**Question.** A gate lowers the tunnel barrier between two identical ferromagnetic electrodes until it stands 0.5 eV above the Fermi level. For free electrons and a thick barrier, the leading exchange coupling contains the factor $\kappa^2-k_\uparrow k_\downarrow$, so the gate should reverse its sign at $U-E_F=\hbar^2k_\uparrow k_\downarrow/2m$. How does the coupling scale with thickness, barrier height and spin splitting, and how far can I trust that reversal point?

**Answer.** The reversal point is the infinite-thickness limit. At finite thickness $d$ it moves to a lower barrier, with a first shift proportional to $1/d$. In the model junction below, this decides the sign of the coupling at 1.5 eV, while at 0.5 eV both the leading term and the full integral favour parallel moments.

## Model and dimensional analysis

The premises are zero temperature, no bias between the electrodes, a square barrier, and one mass $m$ everywhere. The gate changes $U-E_F$ and leaves the Fermi wavevectors $k_\uparrow>k_\downarrow$ fixed. Define

$$\kappa=\sqrt{2m(U-E_F)}/\hbar,\qquad \Omega(\theta)=\Omega_0+J\cos\theta ,$$

where $\Omega$ is the grand potential per area and $\theta$ the angle between the moments. **Positive $J$ favours antiparallel moments, negative $J$ parallel ones.**

The inputs are $\hbar^2/m$, three wavevectors and one length, so

$$J=\frac{\hbar^2}{m d^4}\,\Phi(\kappa d,\;k_\uparrow d,\;k_\downarrow d).$$

The regimes are limits of $\Phi$.

## The coupling integral

Consider a state with decay constant $q$ in the barrier and wavevectors $k_1,k_2$ in the electrodes. Matching $\psi$ and $\psi'$ at both interfaces gives the transmission amplitude

$$t=\frac{-4ik_1q\,e^{-qd}}{(q-ik_1)(q-ik_2)\,(1-r_1r_2e^{-2qd})},\qquad r_j=\frac{q+ik_j}{q-ik_j}.$$

For a unitary, reciprocal barrier $\det S=-t/t^*$ in flux-normalised amplitudes, and the normalisation does not change this phase. The Friedel sum rule then gives the change in the number of states below energy $E$, relative to $d\to\infty$:

$$\Delta N=-\frac1\pi\,\mathrm{Im}\ln(1-r_1r_2e^{-2qd}).$$

With spin, $r_1r_2$ becomes the matrix product $R_AR_B$ and the logarithm acquires a trace. Each matrix has eigenvalues $r_\uparrow,r_\downarrow$ along its own moment, so

$$\mathrm{Tr}\,R_AR_B=\tfrac12(r_\uparrow+r_\downarrow)^2+\tfrac12(r_\uparrow-r_\downarrow)^2\cos\theta .$$

At zero temperature $\Omega=-\int^{E_F}\Delta N\,dE$, summed over the parallel wavevector. That sum weights each perpendicular energy $E_\perp$ by $m(E_F-E_\perp)/2\pi\hbar^2$. Since $E_F-E_\perp=\hbar^2(q^2-\kappa^2)/2m$, the first round trip gives

$$J=-\frac{\hbar^2}{8\pi^2m}\int_\kappa^{q_\uparrow} q\,(q^2-\kappa^2)\,\mathrm{Im}(r_\uparrow-r_\downarrow)^2\,e^{-2qd}\,dq, \qquad q_\uparrow^2=\kappa^2+k_\uparrow^2 .$$

Inside the integral the wavevectors run with $q$: $k_\sigma^2(q)=k_\sigma^2-(q^2-\kappa^2)$. Where $k_\downarrow^2(q)$ is negative, $k_\downarrow(q)=i\lambda$ with $\lambda>0$. Where both wavevectors are real,

$$\mathrm{Im}(r_\uparrow-r_\downarrow)^2=-\frac{8q^3(k_\uparrow-k_\downarrow)^2(k_\uparrow+k_\downarrow)(q^2-k_\uparrow k_\downarrow)}{(q^2+k_\uparrow^2)^2(q^2+k_\downarrow^2)^2}.$$

## Thick barrier: leading term and first correction

For $d\to\infty$ at fixed wavevectors, the integral comes from $q-\kappa\sim1/d$. Put $q=\kappa+s$ and use $\int_0^\infty s\,e^{-2ds}ds=1/4d^2$:

$$J_0=\frac{U-E_F}{\pi^2d^2}\,
\frac{\kappa^3(\kappa^2-k_\uparrow k_\downarrow)(k_\uparrow-k_\downarrow)^2(k_\uparrow+k_\downarrow)}{(\kappa^2+k_\uparrow^2)^2(\kappa^2+k_\downarrow^2)^2}\,e^{-2\kappa d}.$$

The next term needs the logarithmic derivative of the smooth part of the integrand. Since $dk_\sigma/dq=-q/k_\sigma$, the denominators $q^2+k_\sigma^2$ stay constant, and

$$J=J_0\left[1+\frac1d\left(\frac{9}{2\kappa}+\frac{\kappa}{k_\uparrow k_\downarrow}+\frac{\kappa(k_\uparrow+k_\downarrow)^2}{k_\uparrow k_\downarrow(\kappa^2-k_\uparrow k_\downarrow)}\right)+O(d^{-2})\right].$$

The last term diverges at $\kappa^2=k_\uparrow k_\downarrow$, but its product with $J_0$ is finite. **At the nominal reversal point the coupling is therefore positive and falls as $e^{-2\kappa d}/d^3$.** Setting the sum to zero gives the shifted reversal:

$$\kappa_*^2=k_\uparrow k_\downarrow-\frac{(k_\uparrow+k_\downarrow)^2}{\sqrt{k_\uparrow k_\downarrow}\,d}+O(d^{-2}).$$

The relative shift is small when

$$d\gg\frac{(k_\uparrow+k_\downarrow)^2}{(k_\uparrow k_\downarrow)^{3/2}} .$$

A small $k_\downarrow$ makes this condition demanding: for $k_\downarrow\ll k_\uparrow$ it reads $d\gg k_\uparrow^{1/2}/k_\downarrow^{3/2}$.

## Low barrier: from exponential to power law

Let $\kappa\ll k_\sigma$ and $k_\sigma d\gg1$, and write $y=\kappa d$ and

$$B=\frac{(k_\uparrow-k_\downarrow)^2(k_\uparrow+k_\downarrow)}{k_\uparrow^3k_\downarrow^3}.$$

The first round trip becomes

$$J\simeq-\frac{\hbar^2B}{\pi^2m\,d^7}\,e^{-2y}\left(\frac{y^5}{2}+\frac{9y^4}{4}+6y^3+\frac{21y^2}{2}+\frac{45y}{4}+\frac{45}{8}\right).$$

The first and last terms of the polynomial are equal at $y_\times=(45/4)^{1/5}=$ 1.62, which marks the crossover. For $y\gg1$ the relative correction to the leading term is $9/2y$, in agreement with the thick-barrier expansion.

At $y=0$ the factor $e^{-2qd}$ is no longer small, so all round trips must be summed. For small $q$, $R=-e^{-2iqA}$, where $A$ has eigenvalues $1/k_\sigma+O(q^2)$. The first angle-dependent part of $\mathrm{Im}\,\mathrm{Tr}(R_AR_B)^n$ comes from $\mathrm{Tr}(A+B')^3$, with $B'$ the matrix of the second electrode, because the commutator terms have zero trace at this order. It equals $4n^3q^3B\cos\theta$. The logarithm supplies $-1/n$ and the $q$ integral supplies $n^{-7}$, so the sum is $\sum n^{-5}=\zeta(5)$:

$$J(\kappa\to0)\simeq-\frac{45\,\zeta(5)}{8\pi^2}\,\frac{\hbar^2B}{m\,d^7}.$$

With the barrier top at the Fermi level, the coupling favours parallel moments and decays as $d^{-7}$. The repeated round trips multiply the first one by $\zeta(5)=$ 1.037.

## High barrier: the order of limits matters

**Thickness first.** Take $d\to\infty$, then $\kappa\gg k_\uparrow$:

$$J_0\simeq\frac{\hbar^2(k_\uparrow-k_\downarrow)^2(k_\uparrow+k_\downarrow)}{2\pi^2m\,\kappa d^2}\left[1-\frac{k_\uparrow k_\downarrow+2k_\uparrow^2+2k_\downarrow^2}{\kappa^2}\right]e^{-2\kappa d}.$$

This favours antiparallel moments.

**Height first.** Take $\kappa\to\infty$ at fixed $d$. Now $2(q-\kappa)d\le k_\uparrow^2d/\kappa\to0$, so the whole occupied band contributes with the same exponential. The largest part comes from energies below the minority band bottom, where $k_\downarrow(q)=i\lambda$. There

$$\mathrm{Im}(r_\uparrow-r_\downarrow)^2\simeq \frac{8k_\uparrow(q)\lambda}{q^2},$$

which is one power of $1/\kappa$ larger than the part with two real wavevectors. Integration over $\lambda$ gives

$$J\simeq-\frac{\hbar^2(k_\uparrow^2-k_\downarrow^2)^2(k_\uparrow^2+k_\downarrow^2)}{32\pi m\,\kappa^2}\,e^{-2\kappa d}.$$

The sign is parallel again, and the prefactor does not depend on $d$. For $\kappa\gg k_\downarrow$, the band-bottom part carries the extra factor $e^{-k_\downarrow^2d/\kappa}$. The thick-barrier form therefore needs $\kappa\ll k_\downarrow^2d$, and the scale at which the suppression is lost is $\kappa\sim k_\downarrow^2d$.

## Small spin splitting

Write $k_{\uparrow,\downarrow}=k\pm\delta/2$ with $\delta\ll k$. Then

$$J_0\simeq\frac{U-E_F}{\pi^2d^2}\,\frac{2k\kappa^3(\kappa^2-k^2)}{(\kappa^2+k^2)^4}\,\delta^2e^{-2\kappa d}.$$

The strength is quadratic in the splitting. The nominal reversal lies at $\kappa^2=k^2-\delta^2/4$, so it tends to a finite barrier height while the coupling vanishes.

## Where the crossovers lie

For numbers I assume a model junction with $k_\uparrow=$ 10 nm⁻¹, $k_\downarrow=$ 5 nm⁻¹, $d=$ 2 nm and $m$ equal to 1 free-electron mass. Everything below belongs to this model.

| Crossover | Criterion | $U-E_F$ (eV) |
|---|---|---|
| power law to exponential | $\kappa d=(45/4)^{1/5}$ | 0.0251 |
| sign reversal, $d\to\infty$ | $\kappa^2=k_\uparrow k_\downarrow$ | 1.90 |
| sign reversal with $1/d$ shift | $\kappa^2=\kappa_*^2$ | 1.30 |
| band-bottom suppression lost | $\kappa=k_\downarrow^2d$ | 95.2 |

The last entry is a scale, not a computed zero of $J$.

## Numbers for the gated barrier

At 0.5 eV, $\kappa=$ 3.62 nm⁻¹ and $\kappa d=$ 7.25, on the exponential side of the first crossover. The table compares $J_0$ with the full first-round-trip integral, including energies below the minority band bottom.

| $U-E_F$ (eV) | $J_0$ (J/m²) | $J$ from the integral (J/m²) |
|---|---|---|
| 0.5 | −3.65 × 10⁻¹¹ | −4.76 × 10⁻¹¹ |
| 1.0 | −1.46 × 10⁻¹³ | −7.17 × 10⁻¹⁴ |
| 1.5 | −9.38 × 10⁻¹⁶ | 1.28 × 10⁻¹⁵ |
| 2.5 | 1.19 × 10⁻¹⁸ | 4.45 × 10⁻¹⁸ |

Three consequences follow:

- **The gated state favours parallel moments.** At 0.5 eV the integral is 1.30 times $J_0$. The $1/d$ expansion predicts a factor of 1.44.
- **The leading term gives the wrong sign at 1.5 eV.** This height is below the nominal reversal, so $J_0$ is negative, but the integral is positive.
- **The gate must go lower than the nominal value.** The integral changes sign between 1.0 and 1.5 eV, an interval that contains the shifted estimate of 1.30 eV. Lowering the barrier from 2.5 to 0.5 eV therefore reverses the coupling from antiparallel to parallel.

The shift of the sign reversal to a lower barrier at finite thickness appears when the first-round-trip integral and $J_0$, both multiplied by $e^{2\kappa d}$, are plotted against $U-E_F$ at fixed $k_\uparrow=$ 10 nm⁻¹, $k_\downarrow=$ 5 nm⁻¹, $d=$ 2 nm and $m$ equal to 1 free-electron mass. This positive factor removes the steep decay and leaves the zeros in place. The integral changes sign near the shifted estimate of 1.30 eV, whereas $J_0$ stays negative up to 1.90 eV.

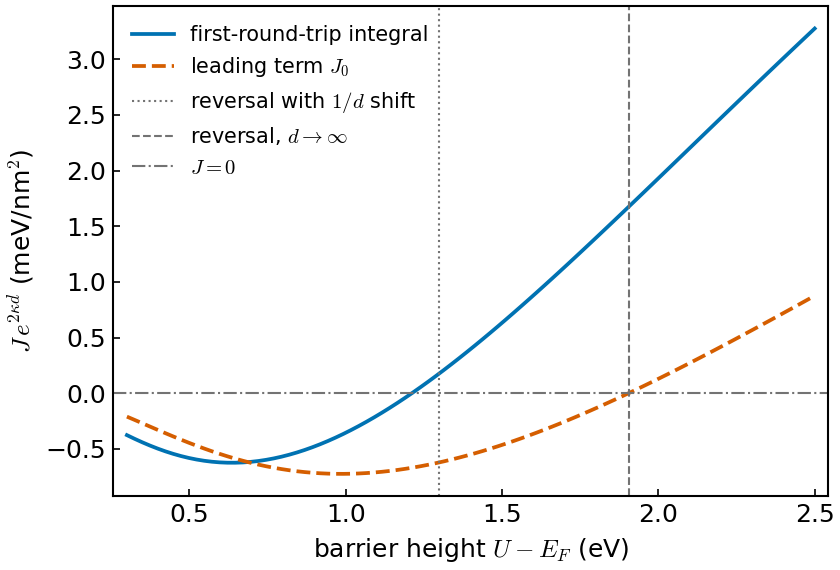

